\section{Optimum write pulse when the reference layer can follow the free layer}

\subsection*{Problem}

A magnetic tunnel junction is a pillar of diameter 20~nm. A rectangular write pulse of width $t$ is meant to reverse its free layer and to leave its reference layer as it was. During the pulse the free layer flips at the assumed rate $k_F = 1~\mathrm{ns^{-1}}$. Once it has flipped, the reference layer flips at the assumed rate $k_R = 1~\mathrm{ms^{-1}}$. Both rates are constant during the pulse and zero outside it. The reference layer does not flip before the free layer, and flips after that of the reference layer are ignored. The diameter enters the model through the two rates alone.

\begin{enumerate}
\item[(a)] Find the pulse width that makes the wanted state most probable.
\item[(b)] Find the least write error, and split it into its two causes.
\item[(c)] Find the write error for pulses that are shorter and longer than the optimum by $\delta = 5~\mathrm{ns}$.
\end{enumerate}

Probabilities of error are stated in parts per million (ppm).

\subsection*{Solution}

\paragraph{State probabilities.}
Let $P_0$ be the probability that neither layer has flipped, $P_1$ that the free layer alone has flipped, and $P_2$ that both have flipped. The wanted state is the one with probability $P_1$. The premises give
\begin{equation}
\frac{dP_0}{dt} = -k_F P_0, \qquad
\frac{dP_1}{dt} = k_F P_0 - k_R P_1, \qquad
\frac{dP_2}{dt} = k_R P_1,
\label{eq:app-rates}
\end{equation}
with $P_0(0)=1$ and $P_1(0)=P_2(0)=0$. The first equation gives $P_0 = e^{-k_F t}$. Inserting this in the second and multiplying by $e^{k_R t}$ yields
\begin{equation}
\frac{d}{dt}\left(e^{k_R t}P_1\right) = k_F\, e^{-(k_F-k_R)t}.
\end{equation}
Integration from $0$ to $t$ then gives
\begin{equation}
P_1(t) = \frac{k_F}{k_F-k_R}\left(e^{-k_R t}-e^{-k_F t}\right).
\label{eq:app-p1}
\end{equation}

\paragraph{(a) Optimum width.}
The derivative of Eq.~(\ref{eq:app-p1}) is
\begin{equation}
\frac{dP_1}{dt} = \frac{k_F\,e^{-k_R t}}{k_F-k_R}
\left[k_F\,e^{-(k_F-k_R)t}-k_R\right].
\end{equation}
For $k_R<k_F$ the bracket falls steadily from $k_F-k_R>0$ at $t=0$ towards $-k_R<0$. It therefore has a single zero, at which $P_1$ is largest. With $r = k_R/k_F$ this zero lies at
\begin{equation}
t^{*} = \frac{\ln(k_F/k_R)}{k_F-k_R} = \frac{\ln(1/r)}{(1-r)\,k_F}.
\label{eq:app-topt}
\end{equation}
Here $r$ is 1 ppm and $\ln(1/r) = 13.8$, so that
\begin{equation}
t^{*} = \frac{13.8}{0.999999\times 1~\mathrm{ns^{-1}}}
= 13.8~\mathrm{ns}.
\end{equation}

\paragraph{(b) Least error.}
At $t^{*}$ the derivative of $P_1$ vanishes, so the second of Eqs.~(\ref{eq:app-rates}) gives $P_1(t^{*}) = P_0(t^{*})/r$. Equation~(\ref{eq:app-topt}) gives
\begin{equation}
P_0(t^{*}) = e^{-k_F t^{*}} = r^{1/(1-r)}.
\end{equation}
Division by $r$ lowers the exponent by one, and the least error $\varepsilon^{*} = 1-P_1(t^{*})$ becomes
\begin{equation}
\varepsilon^{*} = 1-r^{\,r/(1-r)}
= 1-\exp\left[-\frac{r\ln(1/r)}{1-r}\right].
\label{eq:app-error}
\end{equation}
As $r\to 0$, the product $r\ln(1/r)$ tends to zero. Expanding the exponential to first order and setting $1-r\to 1$ gives the leading form
\begin{equation}
\varepsilon^{*} \simeq r\ln(1/r).
\end{equation}
For the given rates Eq.~(\ref{eq:app-error}) yields $\varepsilon^{*}$ = 13.8 ppm. The leading form exceeds this value by a relative amount of 5.9 ppm.

The error has two parts. The free layer has failed to flip with probability $P_0(t^{*})$ = 1.00 ppm. The reference layer has followed it with probability $P_2(t^{*}) = 1-P_0(t^{*})-P_1(t^{*})$ = 12.8 ppm. At the optimum the second part is the larger one.

\paragraph{(c) Pulses off the optimum.}
For any width, Eq.~(\ref{eq:app-p1}) gives the error
\begin{equation}
\varepsilon(t) = 1-\frac{e^{-k_R t}-e^{-k_F t}}{1-r}.
\end{equation}
The two pulses give
\begin{align}
t^{*}-\delta &= 8.82~\mathrm{ns}: & \varepsilon &= 156~\mathrm{ppm},\\
t^{*}+\delta &= 18.8~\mathrm{ns}: & \varepsilon &= 17.8~\mathrm{ppm}.
\end{align}
The shorter pulse has the larger error. Shortening by $\delta$ multiplies $P_0$ by $e^{k_F\delta} = 148$, which raises the probability of an unflipped free layer to 148 ppm. Lengthening by $\delta$ lowers $P_0$ and, since $dP_2/dt = k_R P_1 \le k_R$, raises $P_2$ by at most $k_R\delta$ = 5 ppm.

Why does a pulse that is too short cost more than one that is too long by the same amount? The plot shows the write error $\varepsilon = P_0 + P_2$ and its two parts against the pulse width, for $k_F = 1~\mathrm{ns^{-1}}$ and $k_R = 1~\mathrm{ms^{-1}}$. Towards short pulses the error climbs steeply with $P_0$, while towards long pulses it rises only slowly with $P_2$.

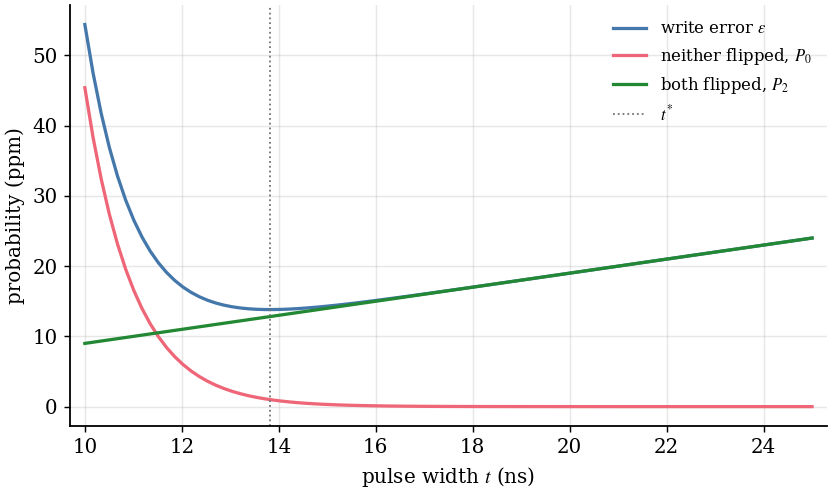

\paragraph{Answer.}
In this model the optimum pulse lasts 13.8~ns and leaves a write error of 13.8 ppm. A pulse 5~ns too short raises the error to 156 ppm, and one 5~ns too long raises it to 17.8 ppm.